# Local force balance for an electron swinging in a quantum wire

## Problem

An electron in a model quantum wire has an assumed effective mass $m$ = 0.07 $m_e$. It occupies the ground state $\chi(y,z)$ of a fixed transverse potential. Gates add a parabolic well along the wire, with an assumed level spacing $\hbar\omega$ = 3 meV. For $t<0$ the electron is in the ground state of the well $\tilde v=\tfrac12m\omega^2(x-A)^2$, with $A$ = 20 nm. At $t=0$ the well is moved suddenly to $v=\tfrac12m\omega^2x^2$.

(a) For $N$ interacting electrons, derive the local force balance and the equation for $\partial_t^2n$. Show that the internal forces integrate to zero.

(b) For the wire, find the force densities at $x_1$ = 30 nm and $t_1$ = 0.25 ps, and the total force at that time.

(c) Find $\partial_t^2n$ at $(x_1,t_1)$.

(d) Recover the slope of the potential from the density and the stress. Show that $v$ and $\tilde v$ give densities that differ in order $t^2$.

## Solution

### (a) Comments on the general equation

**At the Hamiltonian.** Take

$$H=-\frac{\hbar^2}{2m}\sum_i\nabla_i^2+U,\qquad U=\sum_i v(\mathbf r_i,t)+\sum_{i<j}w(\mathbf r_i-\mathbf r_j).$$

Here $v$ and $w$ are real potential energies, $w$ is even, and there is no magnetic field. The normalised, antisymmetric wave function $\Psi$ is taken to be smooth enough for the derivatives below, and to decay fast enough that surface terms vanish. Repeated Cartesian indices $k,l$ are summed.

**At the densities.** Set $\mathbf r_1=\mathbf r$ and let $\partial_k$ act on $\mathbf r$. Write $\langle f\rangle=N\sum_{\rm spins}\int f\,d^3r_2\cdots d^3r_N$. The density, particle current and pair density are

$$n=\langle|\Psi|^2\rangle,\qquad j_k=\frac{\hbar}{m}\,\mathrm{Im}\langle\Psi^*\partial_k\Psi\rangle,$$

$$\rho_2(\mathbf r,\mathbf r')=N(N-1)\sum_{\rm spins}\int|\Psi(\mathbf r,\mathbf r',\mathbf r_3,\dots)|^2\,d^3r_3\cdots d^3r_N .$$

For one electron $\rho_2=0$.

**At the first time derivative.** Inserting $i\hbar\,\partial_t\Psi=H\Psi$ gives the continuity equation $\partial_tn=(2/\hbar)\,\mathrm{Im}\langle\Psi^*H\Psi\rangle=-\partial_kj_k$, and

$$m\,\partial_tj_k=\mathrm{Re}\big\langle (H\Psi)^*\partial_k\Psi-\Psi^*\partial_k(H\Psi)\big\rangle .$$

The kinetic operators of electrons $2,\dots,N$ commute with $\partial_k$ and are Hermitian in the integrated coordinates, so they cancel between the two terms.

**At the potential terms.** The two terms containing $U\partial_k\Psi$ cancel, leaving $-\langle|\Psi|^2\partial_kU\rangle$. The external part is $-n\,\partial_kv$. The $N-1$ partners of the first electron contribute equally, which supplies the factor $N-1$ in $\rho_2$. The interaction part is therefore $-W_k$, with

$$W_k(\mathbf r)=\int\rho_2(\mathbf r,\mathbf r')\,\partial_kw(\mathbf r-\mathbf r')\,d^3r' .$$

**At the factor 1/4.** The kinetic operator of the first electron contributes a divergence:

$$\frac{\hbar^2}{2m}\mathrm{Re}\langle\Psi^*\partial_k\nabla^2\Psi-\nabla^2\Psi^*\,\partial_k\Psi\rangle=\frac{\hbar^2}{2m}\,\partial_l\,\mathrm{Re}\langle\Psi^*\partial_k\partial_l\Psi-\partial_l\Psi^*\partial_k\Psi\rangle .$$

Differentiating $n$ twice gives $\mathrm{Re}\langle\Psi^*\partial_k\partial_l\Psi\rangle=\tfrac12\partial_k\partial_ln-\mathrm{Re}\langle\partial_k\Psi^*\partial_l\Psi\rangle$. The contribution is thus $-\partial_lT_{kl}$, with the stress tensor

$$T_{kl}=\frac{\hbar^2}{2m}\langle\partial_k\Psi^*\partial_l\Psi+\partial_l\Psi^*\partial_k\Psi\rangle-\frac{\hbar^2}{4m}\partial_k\partial_ln .$$

**At the result.** The three contributions add to the local force balance

$$m\,\partial_tj_k=-n\,\partial_kv-\partial_lT_{kl}-W_k. \tag{1}$$

Continuity gives $\partial_t^2n=-\partial_k\partial_tj_k$, so

$$m\,\partial_t^2n=\nabla\cdot(n\nabla v)+q,\qquad q=\partial_k\partial_lT_{kl}+\partial_kW_k. \tag{2}$$

The term $q$ is fixed by $w$ and the state at that instant; $v$ does not appear in it.

**At the internal forces.** The integral of $\partial_lT_{kl}$ is a surface term and vanishes. In $\int W_k\,d^3r$, exchanging $\mathbf r$ and $\mathbf r'$ leaves $\rho_2$ unchanged and reverses the odd function $\partial_kw$. That integral equals its own negative and is zero. Hence

$$m\frac{d}{dt}\int j_k\,d^3r=-\int n\,\partial_kv\,d^3r. \tag{3}$$

### (b) Comments on the wire

**At the reduction to one dimension.** With one electron, $W_k=0$. The potential is a sum of longitudinal and transverse parts, so the state stays a product $\varphi(x,t)\chi(y,z)$ up to a time-dependent phase. Integration over the cross-section removes the $y$ and $z$ derivatives from (1) and (2). From here on $n=|\varphi|^2$ is a number per length, and the integrated stress is an energy per length:

$$T=\frac{\hbar^2}{m}|\partial_x\varphi|^2-\frac{\hbar^2}{4m}\partial_x^2n .$$

**At the coherent state.** Define $\ell^2=\hbar/m\omega$, $X=A\cos\omega t$, $u=\dot X$ and $\xi=x-X$. The function

$$\varphi=(\pi\ell^2)^{-1/4}\exp\!\left[-\frac{\xi^2}{2\ell^2}+\frac{imu}{\hbar}\Big(x-\frac X2\Big)-\frac{i\omega t}{2}\right]$$

is the ground state of $\tilde v$ at $t=0$. Substitution, with $\dot u=-\omega^2X$, shows that it solves the Schrödinger equation in $v$. It gives

$$n=\frac{e^{-\xi^2/\ell^2}}{\sqrt\pi\,\ell},\qquad j=nu,$$

$$\partial_xn=-\frac{2\xi}{\ell^2}n,\qquad \partial_x^2n=\Big(\frac{4\xi^2}{\ell^4}-\frac{2}{\ell^2}\Big)n .$$

**At the stress.** Since $|\partial_x\varphi|^2=n(\xi^2/\ell^4+m^2u^2/\hbar^2)$, the $\xi^2$ terms in $T$ cancel:

$$T=n\left(mu^2+\tfrac12\hbar\omega\right).$$

With $\hbar\omega/\ell^2=m\omega^2$, equation (1) becomes

$$m\,\partial_tj=\underbrace{-m\omega^2x\,n}_{-n\,\partial_xv}+\underbrace{\Big(m\omega^2\xi+\frac{2mu^2\xi}{\ell^2}\Big)n}_{-\partial_xT}=\Big(-m\omega^2X+\frac{2mu^2\xi}{\ell^2}\Big)n .$$

The zero-point part of the stress cancels the $\xi$ dependence of the well's force, leaving the same force $-m\omega^2X$ on each part of the packet. The $u^2$ term is momentum carried by the flow. Direct differentiation, $m\,\partial_t(nu)=mn\dot u-mu^2\partial_xn$, gives the same expression.

**At the numbers.** The data give $\omega$ = 4.56 ps⁻¹, $\ell$ = 19.0 nm and $m\omega^2$ = 0.00827 meV/nm². At $(x_1,t_1)$:

| Quantity | Value |
|---|---|
| $X$ | 8.36 nm |
| $\xi$ | 21.6 nm |
| $u$ | −82.8 nm/ps |
| $n$ | 0.00815 nm⁻¹ |
| $mu^2+\tfrac12\hbar\omega$ | 4.23 meV |
| $T$ | 0.0345 meV/nm |
| $-n\,\partial_xv$ | −0.00202 meV/nm² |
| $-\partial_xT$ | 0.00411 meV/nm² |
| $m\,\partial_tj$ | 0.00209 meV/nm² |

The stress force is odd in $\xi$ and integrates to zero. By (3) the total force is $-m\omega^2X$ = −0.0691 meV/nm.

**At the opposite signs.** The total force is negative, yet $\partial_tj$ is positive at $x_1$, because the stress force there outweighs the external one. The packet is moving away from $x_1$, and the falling density shrinks the negative current at that point.

The stress force pushes outward on both sides of the packet centre $X$ = 8.36 nm, while the external force points toward $x=0$; the figure shows both force densities and their sum along the wire at $t_1$ = 0.25 ps. The two lobes of the stress force have equal and opposite areas, so the total force of −0.0691 meV/nm comes from the well alone. The point $x_1$ lies in the positive lobe of the sum, which is outweighed by the larger negative lobe on the left.

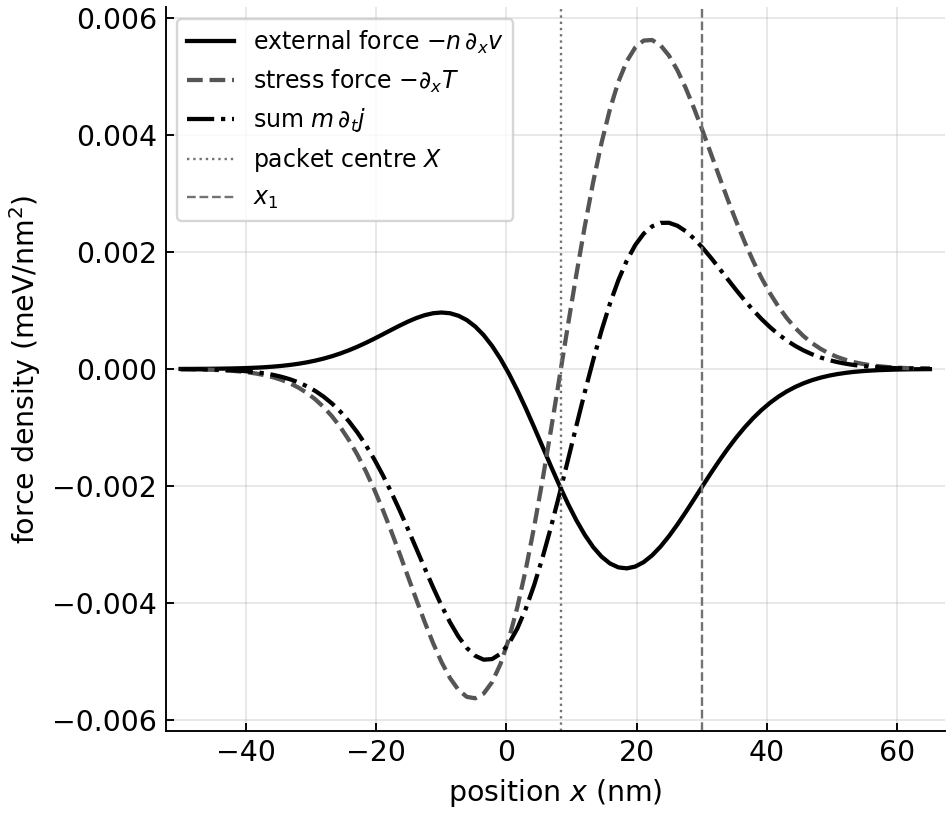

### (c) Comments on the second derivative

**At the two terms of (2).** In the wire they are

$$\frac1m\partial_x(n\,\partial_xv)=\omega^2\Big(1-\frac{2x\xi}{\ell^2}\Big)n,\qquad \frac qm=\Big(u^2+\frac{\hbar\omega}{2m}\Big)\partial_x^2n .$$

At $(x_1,t_1)$ the first is −0.436 nm⁻¹ ps⁻² and the second is 0.755 nm⁻¹ ps⁻². Their sum is

$\partial_t^2n$ = **0.318 nm⁻¹ ps⁻²**.

**At the check.** The density depends on time through $x-X(t)$, so the chain rule gives

$$\partial_t^2n=u^2\,\partial_x^2n+\omega^2X\,\partial_xn. \tag{4}$$

This yields 0.318 nm⁻¹ ps⁻², in agreement with (2).

### (d) Comments on the passage from density to potential

**At the inversion.** Read (2) as an equation for $v$. Integrate it from $-\infty$, where $n\,\partial_xv$ vanishes, and insert (4):

$$n\,\partial_xv=\int_{-\infty}^x\big(m\,\partial_t^2n-q\big)\,dx'=m\omega^2X\,n-\tfrac12\hbar\omega\,\partial_xn .$$

Since $n>0$, division gives $\partial_xv=m\omega^2(X+\xi)=m\omega^2x$, which is 0.248 meV/nm at $x_1$. The potential is recovered up to an additive function of time.

**At the shared initial state.** Let the same initial state evolve in $v$ and in $\tilde v$, with densities $n$ and $\tilde n$, and put $\Delta v=v-\tilde v$. At $t=0^+$ both evolutions have the same density and the same $q$, so (2) gives

$$m\,\partial_t^2(n-\tilde n)=\partial_x(n\,\partial_x\Delta v).$$

Multiply by $\Delta v$ and integrate by parts, with $n\,\Delta v\,\partial_x\Delta v$ vanishing at infinity:

$$\int\Delta v\;m\,\partial_t^2(n-\tilde n)\,dx=-\int n\,(\partial_x\Delta v)^2\,dx .$$

For $n>0$ the right side is negative unless $\Delta v$ is constant in $x$. This is the lowest-order step of the Runge–Gross theorem. In the wire $\Delta v=m\omega^2A(x-A/2)$, so the right side is $-(m\omega^2A)^2$ = −0.0273 meV²/nm². The two wells therefore give densities that differ in order $t^2$.